**Finite bonding time of a sliding chemical tooth**

A particle that bonds to an oxide surface and pulls material out of it acts as a chemical tooth. The model rests on five premises.

- The contact is a disc of radius a that slides at constant speed v without rolling.
- Every surface site is unbonded when the leading edge reaches it.
- Under the disc, an unbonded site bonds with a constant probability k per unit time, and the bond persists while the disc covers the site.
- Bonded material leaves with the tooth at the trailing edge. A unit of fully reacted area yields the volume G, so G is a length.
- The motion is steady. Q denotes the volume removed per unit time by one tooth.

**Problem 1. Reaction along one chord**

A site lies at distance y from the line traced by the centre of the disc, with |y| < a. Find the probability that it has bonded when the trailing edge passes.

**Solution.** The disc covers the site along a chord of length 2√(a² − y²), so the contact time is

t(y) = 2√(a² − y²)/v.

The probability p of being bonded obeys dp/dt = k(1 − p) with p = 0 at entry. Integration over the contact time gives

p(y) = 1 − exp[−2k√(a² − y²)/v].

The longest contact time, 2a/v, belongs to y = 0. Multiplied by k it defines the dimensionless number

z = 2ka/v.

**Problem 2. Removal rate as an integral**

Sum the reaction over the width of the track and express Q through z.

**Solution.** In unit time, a strip of width dy leaves the trailing edge with area v dy, of which the fraction p(y) has reacted. Therefore

Q = Gv ∫ p(y) dy, with y from −a to a.

Put y = a sin θ. Then √(a² − y²) = a cos θ and dy = a cos θ dθ. The integrand is even in θ, which gives

Q = 2avG F(z),
F(z) = ∫ cos θ [1 − exp(−z cos θ)] dθ, with θ from 0 to π/2.

The tooth sweeps the area 2av per unit time, so F is the reacted fraction of the swept area.

**Problem 3. Closed form**

Evaluate F(z) in terms of the modified Bessel function I₁ and the modified Struve function L₁, defined by the series over m = 0, 1, 2, …

I₁(z) = Σ (z/2)^(2m+1) / [m! (m+1)!],
L₁(z) = Σ (z/2)^(2m+2) / [Γ(m+3/2) Γ(m+5/2)].

**Solution.** Expand the exponential. Its series converges uniformly on the interval, so it may be integrated term by term:

F(z) = −Σ [(−z)ⁿ/n!] Cₙ, with n = 1, 2, 3, …,
Cₙ = ∫ cosⁿ⁺¹θ dθ = (√π/2) Γ(n/2+1)/Γ(n/2+3/2), with θ from 0 to π/2.

The duplication formula for the gamma function supplies the factorials:

(2m+1)! = 2^(2m+1) m! Γ(m+3/2)/√π,
(2m+2)! = 2^(2m+2) (m+1)! Γ(m+3/2)/√π.

For odd n = 2m+1 the term of F is positive. The factor Γ(m+3/2) cancels, leaving

(π/2)(z/2)^(2m+1) / [m! (m+1)!].

For even n = 2m+2 the term is negative. The factor (m+1)! cancels, leaving

−(π/2)(z/2)^(2m+2) / [Γ(m+3/2) Γ(m+5/2)].

The odd terms sum to (π/2)I₁ and the even terms to −(π/2)L₁. Hence F = (π/2)[I₁ − L₁], and

**Q = πavG [I₁(z) − L₁(z)], z = 2ka/v.**

**Problem 4. Slow and fast sliding**

Find both limits of Q with their first corrections. Show that Q increases with v and stays below both limiting expressions.

**Solution.** Slow sliding means z → ∞. With s = cos θ,

1 − F = ∫ s e^(−zs)/√(1 − s²) ds, with s from 0 to 1.

Near s = 0 the factor multiplying the exponential begins as s, so Watson's lemma gives 1 − F ≈ 1/z². Thus

Q ≈ 2avG (1 − 1/z²).

The tooth reacts the whole swept area in the limit, and speed sets the supply of sites.

Fast sliding means z → 0. The first terms of the two series give I₁ − L₁ ≈ z/2 − 2z²/(3π), so

Q ≈ πa²kG [1 − 4z/(3π)].

In the limit the sites under the disc are unbonded, and they bond at the total rate k per unit area over the area πa².

For the bounds, use 1 − e^(−x) < 1 and 1 − e^(−x) < x for x > 0 in the integral for F. The first gives F < 1 and hence Q < 2avG. The second gives F < πz/4 and hence Q < πa²kG.

For the growth with speed, each chord contributes in proportion to v(1 − e^(−x)), where x = kt(y) varies as 1/v. The derivative of this product with respect to v is 1 − (1 + x)e^(−x), which is positive because e^x > 1 + x.

The two limiting expressions are equal at the speed v* = πak/2, where z = 4/π. There Q is the fraction F(4/π) = 0.615 of their common value.

**Problem 5. Sensitivity to speed and load**

Define n_v = ∂ln Q/∂ln v and n_a = ∂ln Q/∂ln a, with k, G and the other variable fixed. Find both. Then find the load exponent n_W when a is proportional to W^(1/3), where W is the normal load on the tooth.

**Solution.** From Q = 2avG F(2ka/v),

n_v = 1 − zF′/F, n_a = 1 + zF′/F, and so n_v + n_a = 2.

To evaluate F′, introduce I₀ = Σ (z/2)^(2m)/(m!)² and L₀ = Σ (z/2)^(2m+1)/[Γ(m+3/2)]². Differentiating the series of Problem 3 term by term gives (zI₁)′ = zI₀ and (zL₁)′ = zL₀. Therefore

n_a = z(I₀ − L₀)/(I₁ − L₁), n_v = 2 − n_a.

The chain rule gives n_W = n_a/3, or

n_W = (2 − n_v)/3.

Since Q increases with v, n_v > 0. Since F increases with z, n_v < 1. The load exponent therefore lies between 1/3 and 2/3. A rate proportional to the product Wv would need n_v = n_W = 1, which this relation excludes for a fixed number of teeth.

**Problem 6. Ceria-coated silica particles on fused silica**

Composite particles have a silica core of radius 100 nm and a closed ceria shell of thickness 15 nm. They slide on fused silica at 1 m/s. Model each particle as a sphere in frictionless, non-adhesive Hertz contact with a flat surface, and let the ceria face of the contact be the chemical tooth. The following parameters are assumed:

- load per particle W = 5 × 10⁻⁸ N
- reduced elastic modulus of the pair E* = 50 GPa
- bonding rate k = 10⁸ s⁻¹
- density of bonding sites 4 nm⁻²
- volume extracted per bonded site 0.045 nm³
- number of sliding particles per unit film area N = 5 × 10⁹ m⁻²

Find the film removal rate and its response to speed and load. Compare with sliding at 0.25 and 4 m/s.

**Solution.** The outer radius is R = 115 nm. Hertz contact gives

a = [3WR/(4E*)]^(1/3) = 4.42 nm.

This is proportional to W^(1/3), as Problem 5 requires. The extracted volume per unit reacted area is the site density times the volume per site, G = 0.180 nm.

At 1 m/s the longest contact time is 2a/v = 8.84 ns, so z = 0.884. One tooth removes

Q = πavG [I₁(z) − L₁(z)] = 7.79 × 10⁸ nm³/s.

With N teeth per unit area, each meeting unbonded sites, the film thins at the rate

h = NQ = 3.90 nm/s.

The same formulas give the other speeds:

| v (m/s) | z | F | h (nm/s) | n_v | n_W |
|---|---|---|---|---|---|
| 0.25 | 3.53 | 0.907 | 1.80 | 0.805 | 0.398 |
| 1 | 0.884 | 0.490 | 3.90 | 0.322 | 0.559 |
| 4 | 0.221 | 0.158 | 5.03 | 0.0904 | 0.637 |

The limiting expressions cross at v* = πak/2 = 0.694 m/s, and the fast-sliding ceiling is NπGka² = 5.52 nm/s.

The plot below shows h against v together with both limiting expressions, for the load W = 5 × 10⁻⁸ N, the bonding rate k = 10⁸ s⁻¹ and the other parameters listed above. The removal rate follows the slow-sliding line at low speed, bends away from it around v* and then approaches the ceiling, staying below both limits throughout.

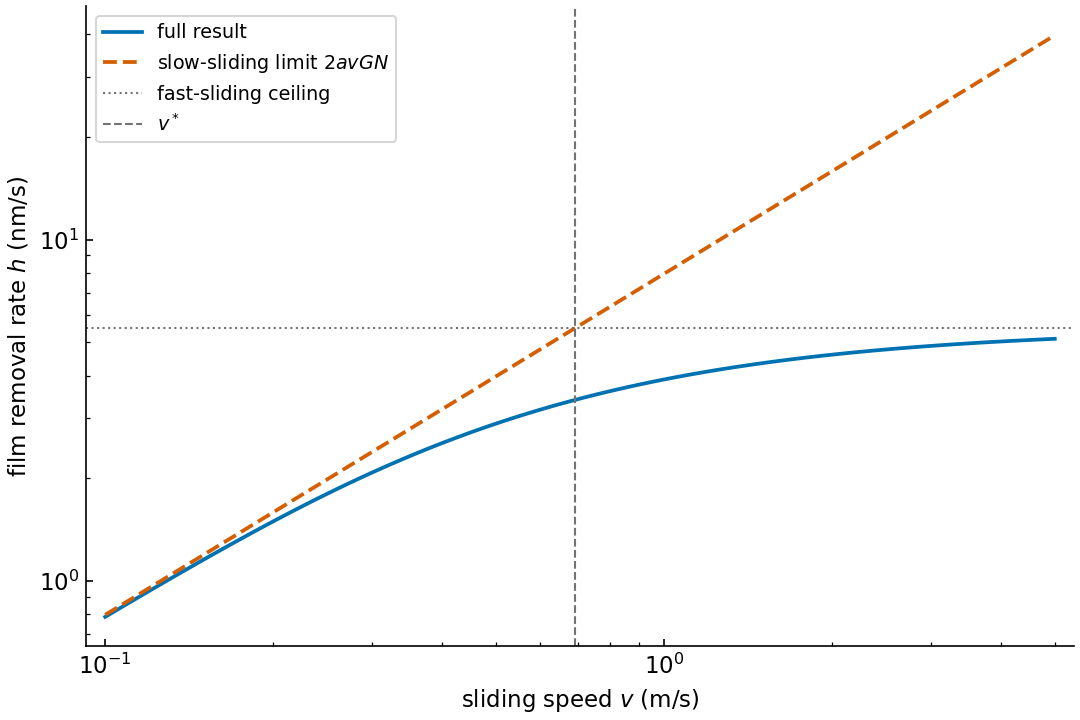

At the lowest speed n_v exceeds n_W, so a small fractional increase in speed raises the removal rate more than the same fractional increase in load. At the two higher speeds the order is reversed. Starting from 1 m/s, doubling the speed multiplies the rate by 1.18, while doubling the load multiplies it by 1.46. The larger load widens the contact, which lengthens the contact time and broadens the track together.

These rates belong to the model with its assumed parameters. Within it, the product ak of contact radius and bonding rate fixes the speed v* = πak/2 at which the slow-sliding and fast-sliding limiting expressions are equal.